# Rotatory strengths of two coupled transition dipoles

Circular dichroism is the difference between the absorption of left and right circularly polarised light. For a pair of identical light-absorbing groups, called chromophores, it is derived here from the two transition dipoles and the vector that joins them.

## 1. Premises and conventions

Units are SI, axes are right-handed and the nuclei are fixed. An electron has charge $-e$ and mass $m_e$. Matrix elements are written $X_{f0}=\langle f|\hat X|0\rangle$. The electric and magnetic dipole operators are sums over the electrons $a$:

$$\hat{\boldsymbol\mu}=-e\sum_a\mathbf r_a+\text{nuclear part},\qquad \hat{\mathbf m}=-\frac{e}{2m_e}\sum_a\mathbf r_a\times\mathbf p_a.\tag{1}$$

The nuclear part is a constant and drops out between orthogonal states. The results hold under five premises.

- **P1. Separate chromophores.** Two neutral chromophores $j=1,2$ are centred at $\mathbf R_j$. They neither overlap nor exchange electrons. Each has a nonrelativistic, spin-independent Hamiltonian $\hat H_j$ with a local potential. All states are singlets, so the spin moment does not contribute.
- **P2. Degenerate transitions.** Each chromophore has a ground state $|g_j\rangle$ and a nondegenerate excited state $|e_j\rangle$ at the same excitation energy $E_0=\hbar\omega_0=h\nu$. The wave functions are real, and neither state has a permanent dipole. The transition dipoles $\boldsymbol\mu_j=\langle e_j|\hat{\boldsymbol\mu}_j|g_j\rangle$ are then real, and they have the same length $\mu$.
- **P3. No intrinsic magnetic moment.** The magnetic transition moment of each chromophore, taken about its own centre, is zero.
- **P4. Weak dipolar coupling.** The chromophores interact as point dipoles in vacuum. The coupling is small compared with $E_0$ and with the gaps to all other levels of the pair. Energies are kept to first order in it, and states to zeroth order.
- **P5. Light and sample.** A weak plane wave acts on independent, randomly oriented pairs. Absorption is kept to first order in the ratio of pair size to wavelength. Both lines of the pair have the same line shape $G$, of unit area on the energy axis.

The geometry enters through

$$\mathbf R_{12}=\mathbf R_2-\mathbf R_1=d\,\mathbf n,\qquad T=\mathbf R_{12}\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2),\tag{2}$$

where $d$ is the distance between the centres and $\mathbf n$ is a unit vector.

## 2. What circular dichroism measures

A circularly polarised wave of photon energy $E=\hbar\omega$ and wave number $k=\omega/c$, travelling along $z$, has the electric field

$$\mathbf E=\mathrm{Re}\left[\mathcal E_0\,\mathbf u_s\,e^{i(kz-\omega t)}\right],\qquad \mathbf u_s=\frac{\hat{\mathbf x}+is\,\hat{\mathbf y}}{\sqrt2}.$$

Positive helicity, $s=+1$, is called left (L), and $s=-1$ is called right (R). Faraday's law gives $\mathbf B=\hat{\mathbf z}\times\mathbf E/c$, and $\hat{\mathbf z}\times\mathbf u_s=-is\,\mathbf u_s$. The complex magnetic amplitude is therefore the electric one multiplied by $-is/c$.

To the order of P5, the interaction with the light is $-\hat{\boldsymbol\mu}\cdot\mathbf E-\hat{\mathbf m}\cdot\mathbf B$ plus an electric quadrupole term, with the fields taken at the origin. The part that varies as $e^{-i\omega t}$ drives absorption from the ground state $|0\rangle$ to a state $|f\rangle$, with the amplitude

$$M=-\frac{\mathcal E_0}{2}\,\mathbf u_s\cdot\left(\boldsymbol\mu_{f0}-\frac{is}{c}\,\mathbf m_{f0}\right)+M_Q.$$

Three facts fix the orientational average of $|M|^2$. First, for any vector $\mathbf w$ fixed in the molecule, $|\mathbf u_s\cdot\mathbf w|^2$ averages to $|\mathbf w|^2/3$. Second, the interference of the electric dipole with the quadrupole amplitude $M_Q$ involves a third-rank tensor, whose average is proportional to its contraction with the antisymmetric Levi-Civita symbol. This contraction vanishes because the quadrupole moment is symmetric in its two indices. Third, terms quadratic in the magnetic and quadrupole moments are of second order in size over wavelength, and P5 drops them.

Using $\mathrm{Re}(-i\xi)=\mathrm{Im}\,\xi$ in the remaining cross term gives

$$\overline{|M|^2}=\frac{\mathcal E_0^2}{12}\left(D_f+\frac{2s}{c}\mathcal R_f\right),\tag{3}$$

where the **dipole strength** and the **rotatory strength** are

$$D_f=|\boldsymbol\mu_{f0}|^2,\qquad \mathcal R_f=\mathrm{Im}\left(\boldsymbol\mu_{0f}\cdot\mathbf m_{f0}\right).\tag{4}$$

By Fermi's golden rule for a weak field, the transition rate is $(2\pi/\hbar)\overline{|M|^2}\,G(E-E_f)$, with $E_f$ the excitation energy. Multiplying by $E$ and dividing by the intensity $\varepsilon_0c\,\mathcal E_0^2/2$ gives the absorption cross section

$$\sigma_s(E)=\frac{\pi E}{3\hbar\varepsilon_0c}\sum_f\left(D_f+\frac{2s}{c}\mathcal R_f\right)G(E-E_f).$$

The dipole strengths cancel in the difference of the two polarisations:

$$\Delta\sigma=\sigma_L-\sigma_R=\frac{4\pi E}{3\hbar\varepsilon_0c^2}\sum_f\mathcal R_f\,G(E-E_f).\tag{5}$$

For one line with $D_f\neq0$, this difference divided by the mean cross section is the dissymmetry factor

$$g_f=\frac{4\mathcal R_f}{c\,D_f}.\tag{6}$$

The spectrum of the pair thus requires the energies of its excited states and their electric and magnetic transition moments.

## 3. The exciton states

By P1 and P4 the Hamiltonian is $\hat H_1+\hat H_2+\hat V$, with

$$\hat V=\frac{\hat{\boldsymbol\mu}_1\cdot\hat{\boldsymbol\mu}_2-3(\hat{\boldsymbol\mu}_1\cdot\mathbf n)(\hat{\boldsymbol\mu}_2\cdot\mathbf n)}{4\pi\varepsilon_0d^3}.$$

Without $\hat V$, the ground state is the product $|0\rangle=|g_1g_2\rangle$, whose energy is taken as zero. The two singly excited states $|1\rangle=|e_1g_2\rangle$ and $|2\rangle=|g_1e_2\rangle$ both lie at $E_0$. Degenerate perturbation theory therefore requires diagonalising $\hat V$ within this pair of states.

Each term of $\hat V$ is a product of one operator on each chromophore, so its matrix elements factorise. The diagonal elements in $|0\rangle$, $|1\rangle$ and $|2\rangle$ are products of permanent dipoles and vanish by P2. The off-diagonal element is a product of transition dipoles:

$$V_{12}=\langle1|\hat V|2\rangle=\frac{\boldsymbol\mu_1\cdot\boldsymbol\mu_2-3(\boldsymbol\mu_1\cdot\mathbf n)(\boldsymbol\mu_2\cdot\mathbf n)}{4\pi\varepsilon_0d^3}.\tag{7}$$

In the basis $|1\rangle,|2\rangle$ the Hamiltonian is

$$\begin{pmatrix}E_0&V_{12}\\V_{12}&E_0\end{pmatrix}.$$

Its secular equation is $(E_0-E)^2=V_{12}^2$, and its eigenstates and energies are

$$|\pm\rangle=\frac{|1\rangle\pm|2\rangle}{\sqrt2},\qquad E_\pm=E_0\pm V_{12}.\tag{8}$$

These are the exciton states, in which one excitation is shared equally by the two chromophores. The state $|+\rangle$ is called in-phase and $|-\rangle$ out-of-phase. The splitting is $E_+-E_-=2V_{12}$, so the in-phase state lies lower when $V_{12}<0$. The coefficients in (8) do not depend on the size of $V_{12}$.

## 4. Dipole strengths

The dipole operator of the pair is $\hat{\boldsymbol\mu}_1+\hat{\boldsymbol\mu}_2$. In $\langle1|\hat{\boldsymbol\mu}|0\rangle$ the first operator gives $\boldsymbol\mu_1$. The second leaves the factor $\langle e_1|g_1\rangle=0$ and contributes nothing. In the same way $\langle2|\hat{\boldsymbol\mu}|0\rangle=\boldsymbol\mu_2$, and (8) gives

$$\boldsymbol\mu_{\pm0}=\boldsymbol\mu_{0\pm}=\frac{\boldsymbol\mu_1\pm\boldsymbol\mu_2}{\sqrt2}.\tag{9}$$

Squaring, with $|\boldsymbol\mu_1|=|\boldsymbol\mu_2|=\mu$, yields

$$D_\pm=\mu^2\pm\boldsymbol\mu_1\cdot\boldsymbol\mu_2.\tag{10}$$

The sum $D_++D_-=2\mu^2$ equals that of the uncoupled chromophores. The coupling redistributes dipole strength between the two lines.

## 5. Magnetic transition moments

For an electron of chromophore $j$, write $\mathbf r_a=(\mathbf r_a-\mathbf R_j)+\mathbf R_j$. The magnetic operator (1) of that chromophore splits into two parts:

$$\hat{\mathbf m}_j=\hat{\mathbf m}_j^{\rm int}-\frac{e}{2m_e}\,\mathbf R_j\times\hat{\mathbf P}_j.\tag{11}$$

Here $\hat{\mathbf m}_j^{\rm int}$ is the moment about the centre $\mathbf R_j$, and $\hat{\mathbf P}_j$ is the sum of the momenta of the chromophore's electrons. By P3 the first part has no transition element.

The transition element of $\hat{\mathbf P}_j$ follows from a commutator. A local potential commutes with position, so the kinetic energy gives $[\hat H_j,\mathbf r_a]=-i\hbar\,\mathbf p_a/m_e$. Multiplying by $-e$ and summing over the electrons gives

$$[\hat H_j,\hat{\boldsymbol\mu}_j]=\frac{i\hbar e}{m_e}\hat{\mathbf P}_j.$$

Between the eigenstates $\langle e_j|$ and $|g_j\rangle$, the left side equals the energy difference times the transition dipole, $\hbar\omega_0\boldsymbol\mu_j$. Hence

$$\langle e_j|\hat{\mathbf P}_j|g_j\rangle=-\frac{im_e\omega_0}{e}\,\boldsymbol\mu_j.$$

On inserting this into (11), the charge and the mass cancel:

$$\langle e_j|\hat{\mathbf m}_j|g_j\rangle=\frac{i\omega_0}{2}\,\mathbf R_j\times\boldsymbol\mu_j.\tag{12}$$

An electric transition dipole thus has a magnetic transition moment about any point off its own line. The frequency is $\omega_0$ because the commutator was taken with the Hamiltonian of one chromophore. Combining the two moments with the coefficients of (8) gives

$$\mathbf m_{\pm0}=\frac{i\omega_0}{2\sqrt2}\left(\mathbf R_1\times\boldsymbol\mu_1\pm\mathbf R_2\times\boldsymbol\mu_2\right).\tag{13}$$

## 6. Rotatory strengths

Substituting (9) and (13) into (4) gives

$$\mathcal R_\pm=\frac{\omega_0}{4}\,(\boldsymbol\mu_1\pm\boldsymbol\mu_2)\cdot\left(\mathbf R_1\times\boldsymbol\mu_1\pm\mathbf R_2\times\boldsymbol\mu_2\right).$$

The product has four terms. The two of the form $\boldsymbol\mu_j\cdot(\mathbf R_j\times\boldsymbol\mu_j)$ vanish, because a cross product is perpendicular to its factors. A single chromophore therefore has no rotatory strength. The other two terms pair the electric moment of one chromophore with the magnetic moment of the other. Cyclic permutation of the triple products turns them into

$$\boldsymbol\mu_2\cdot(\mathbf R_1\times\boldsymbol\mu_1)=\mathbf R_1\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2),\qquad \boldsymbol\mu_1\cdot(\mathbf R_2\times\boldsymbol\mu_2)=-\mathbf R_2\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2).$$

Both carry the factor $\pm1$, and by (2) their sum is $-T$. With $\omega_0=2\pi\nu$ the result is

$$\boxed{\mathcal R_\pm=\mp\frac{\omega_0}{4}\,T=\mp\frac{\pi\nu}{2}\,\mathbf R_{12}\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)}\tag{14}$$

Four consequences follow.

**Zero sum.** The two strengths are equal and opposite, $\mathcal R_++\mathcal R_-=0$, even when the dipole strengths differ.

**Independence of the origin.** Moving the origin to a point $\mathbf a$ replaces $\mathbf R_j$ by $\mathbf R_j-\mathbf a$. The electric moments (9) stay the same, and the magnetic moments (13) change by $-(i\omega_0/2)\,\mathbf a\times\boldsymbol\mu_{\pm0}$. This change is perpendicular to $\boldsymbol\mu_{\pm0}$ and drops out of the scalar product in (4).

**Handedness.** The triple product $T$ vanishes when $\mathbf R_{12}$, $\boldsymbol\mu_1$ and $\boldsymbol\mu_2$ lie in one plane. A reflection reverses $T$ and preserves the scalar products in (7) and (10). Mirror-image pairs therefore have the same energies and dipole strengths, and opposite rotatory strengths.

**Independence of the wave-function signs.** Replacing $|e_2\rangle$ by $-|e_2\rangle$ reverses $\boldsymbol\mu_2$, $V_{12}$ and $T$, which exchanges the labels $+$ and $-$. The lower state is $|-\rangle$ for $V_{12}>0$ and $|+\rangle$ for $V_{12}<0$, so its rotatory strength is

$$\mathcal R_{\rm lower}=\frac{\omega_0}{4}\,T\,\mathrm{sgn}\,V_{12}.\tag{15}$$

This expression is unchanged when $T$ and $V_{12}$ reverse together.

## 7. The couplet

Let $x=E-E_0$, taken over the whole real line, and choose a Gaussian line shape of standard deviation $\Gamma$:

$$G(x)=\frac{e^{-x^2/2\Gamma^2}}{\sqrt{2\pi}\,\Gamma}.$$

The sum in (5), which is proportional to $\Delta\sigma/E$, becomes

$$S(x)=\mathcal R_+\left[G(x-V_{12})-G(x+V_{12})\right]=\frac{2\mathcal R_+}{\sqrt{2\pi}\,\Gamma}\,e^{-(x^2+V_{12}^2)/2\Gamma^2}\sinh\frac{xV_{12}}{\Gamma^2}.\tag{16}$$

When $V_{12}$ and $T$ are both nonzero, $S$ has two lobes of opposite sign that meet at $E_0$. Such a pair is called a **bisignate couplet**. Since $S$ is odd in $x$, the areas of the lobes cancel, and the couplet is called **conservative**. If either $V_{12}$ or $T$ is zero, $S$ vanishes at every energy.

The two Gaussians have unit area and are centred at $\pm V_{12}$, so the first moment is independent of the width:

$$\int_{-\infty}^{\infty}x\,S(x)\,dx=2V_{12}\mathcal R_+=-\frac{\omega_0}{2}\,V_{12}T.$$

Setting the derivative of (16) to zero places the extrema at $x=\pm x_p$, where $x_p$ is the positive root of

$$x_p\tanh\frac{x_p|V_{12}|}{\Gamma^2}=|V_{12}|.\tag{17}$$

For a positive argument, the hyperbolic tangent is smaller than 1 and smaller than the argument. The first bound gives $x_p>|V_{12}|$ and the second gives $x_p>\Gamma$. The distance $2x_p$ between the extrema thus exceeds both the splitting and $2\Gamma$.

## 8. The geometry of twisted biphenyl

Model biphenyl as two rings, each one chromophore obeying P1 to P5. The long axis of the molecule runs through both ring centres and is now taken as $z$, so $\mathbf R_{12}=d\,\hat{\mathbf z}$. Ring 1 lies in the $xz$ plane. Ring 2 is turned about $+z$ by the twist angle $\varphi$, counted positive by the right-hand rule.

Let each transition dipole lie in the plane of its ring at an angle $\theta$ to the long axis, with the two dipoles parallel at $\varphi=0$:

$$\boldsymbol\mu_1=\mu(\sin\theta,\,0,\,\cos\theta),\qquad \boldsymbol\mu_2=\mu(\sin\theta\cos\varphi,\,\sin\theta\sin\varphi,\,\cos\theta).$$

Then $\boldsymbol\mu_1\cdot\boldsymbol\mu_2=\mu^2(\cos^2\theta+\sin^2\theta\cos\varphi)$, each dipole has the component $\mu\cos\theta$ along $\mathbf n$, and $T=d\mu^2\sin^2\theta\sin\varphi$. Equations (7), (10) and (14) become

$$V_{12}=V_0\left(\sin^2\theta\cos\varphi-2\cos^2\theta\right),\qquad V_0=\frac{\mu^2}{4\pi\varepsilon_0d^3},\tag{18}$$

$$D_-=2\mu^2\sin^2\theta\,\sin^2\frac{\varphi}{2},\qquad D_+=2\mu^2-D_-,\tag{19}$$

$$\mathcal R_\pm=\mp\frac{\omega_0d\mu^2}{4}\sin^2\theta\,\sin\varphi.\tag{20}$$

**Dipoles along the long axis.** At $\theta=0$ both dipoles are parallel to $\mathbf R_{12}$, and the twist does not move them. The levels split by $4V_0$, and the lower, in-phase state takes the whole dipole strength $2\mu^2$. Both rotatory strengths vanish at every twist angle. In this model, transitions polarised along the long axis give no couplet.

**Dipoles tilted from the long axis.** A couplet needs dipole components across the axis. If a ring has a twofold rotation axis along $z$, its nondegenerate states are even or odd under that rotation, so a transition dipole is either along $z$ or perpendicular to it. A tilt with $0<\theta<\pi/2$ therefore describes rings that lack this symmetry, such as rings substituted on one side.

For $0<\tan^2\theta<2$, (18) gives $V_{12}<0$ at every twist, and (15) makes the lower lobe negative for $0<\varphi<\pi$. For $\theta=\pi/2$ and $0<\varphi<\pi/2$, both $V_{12}$ and $T$ are positive, and the lower lobe is positive. The sign of the couplet thus depends on the polarisation of the transition as well as on the sense of the twist.

Suppose that $|\sin\theta\,\sin(\varphi/2)|\gg\omega_0d/c$, so that $D_-$ is much larger than the second-order terms, of order $(\mu\omega_0d/c)^2$, that P5 drops. Inserting (19) and (20) into (6) then gives the dissymmetry factor of the out-of-phase line:

$$g_-=\frac{\omega_0d}{c}\cot\frac{\varphi}{2}.\tag{21}$$

## 9. Numerical illustration

All parameters here are assumed, and the results are those of the model. Take an excitation energy $E_0$ of 6 eV, a transition dipole $\mu$ of 3 debye, a centre distance $d$ of 0.43 nm, a twist $\varphi$ of 45° and a line width $\Gamma$ of 0.15 eV. Compare dipoles along the long axis with dipoles at an assumed tilt $\theta$ of 20°. One debye is 3.34 × 10⁻³⁰ C m, and rotatory strengths are given in debye times the Bohr magneton $\mu_B=e\hbar/2m_e$.

The coupling scale $V_0$ is 0.0707 eV. The expansion parameter $|V_{12}|/E_0$ of P4 is 0.024 for the untilted dipoles and smaller for the tilted ones. The expansion parameter $\omega_0d/c$ of P5 is 0.013. Equations (8) and (18) to (20) give:

| Quantity | Along the long axis | Tilted by 20° |
|---|---|---|
| $V_{12}$ (eV) | −0.141 | −0.119 |
| $E_+$ (eV) | 5.859 | 5.881 |
| $E_-$ (eV) | 6.141 | 6.119 |
| $D_+$ (debye²) | 18.00 | 17.69 |
| $D_-$ (debye²) | 0 | 0.308 |
| $\mathcal R_+$ (debye $\mu_B$) | 0 | −0.262 |
| $\mathcal R_-$ (debye $\mu_B$) | 0 | 0.262 |

With the tilt, the upper line carries 1.7 % of the total dipole strength, yet its rotatory strength is as large in magnitude as that of the lower line. The dissymmetry factors (6) are −5.50 × 10⁻⁴ for the lower line and 0.0316 for the upper line, the latter in agreement with (21).

Solving (17) puts the extrema of $S$ at 5.83 eV and 6.17 eV. They are 0.335 eV apart, while the splitting is 0.238 eV. At these two energies, (5) gives a differential cross section $\Delta\sigma$ of −4.95 × 10⁻²⁰ cm² and 5.23 × 10⁻²⁰ cm². The two magnitudes differ by the factor $E$ in (5), and the lobes of $\Delta\sigma/E$ are equal and opposite. Reversing the twist, $\varphi\to-\varphi$, leaves the energies and dipole strengths unchanged and reverses the sign of both lobes.

Equation (16) builds the couplet $S$ from the two lines $\mathcal R_\pm G(E-E_\pm)$, which are plotted with their sum for $\theta$ = 20°, $\varphi$ = 45° and $\Gamma$ = 0.15 eV. The lines have opposite signs and overlap, so they cancel in part, and exactly at $E_0$. The lobes of $S$ are therefore weaker than the separate lines, and their extrema lie outside the exciton energies $E_+$ and $E_-$.

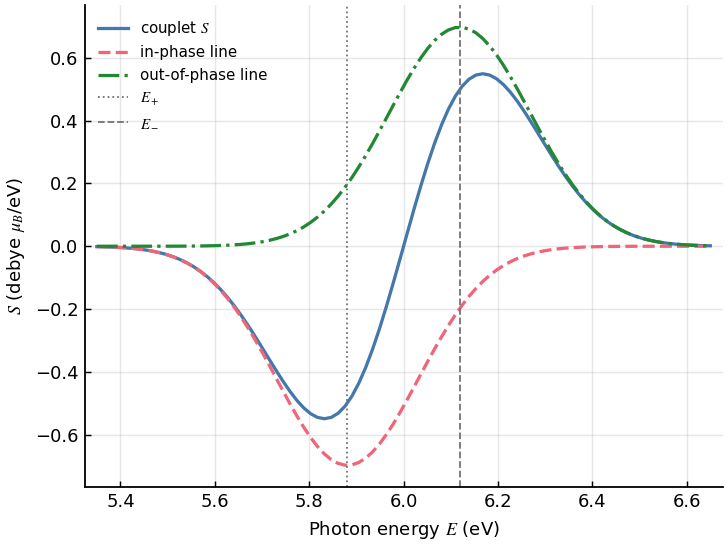

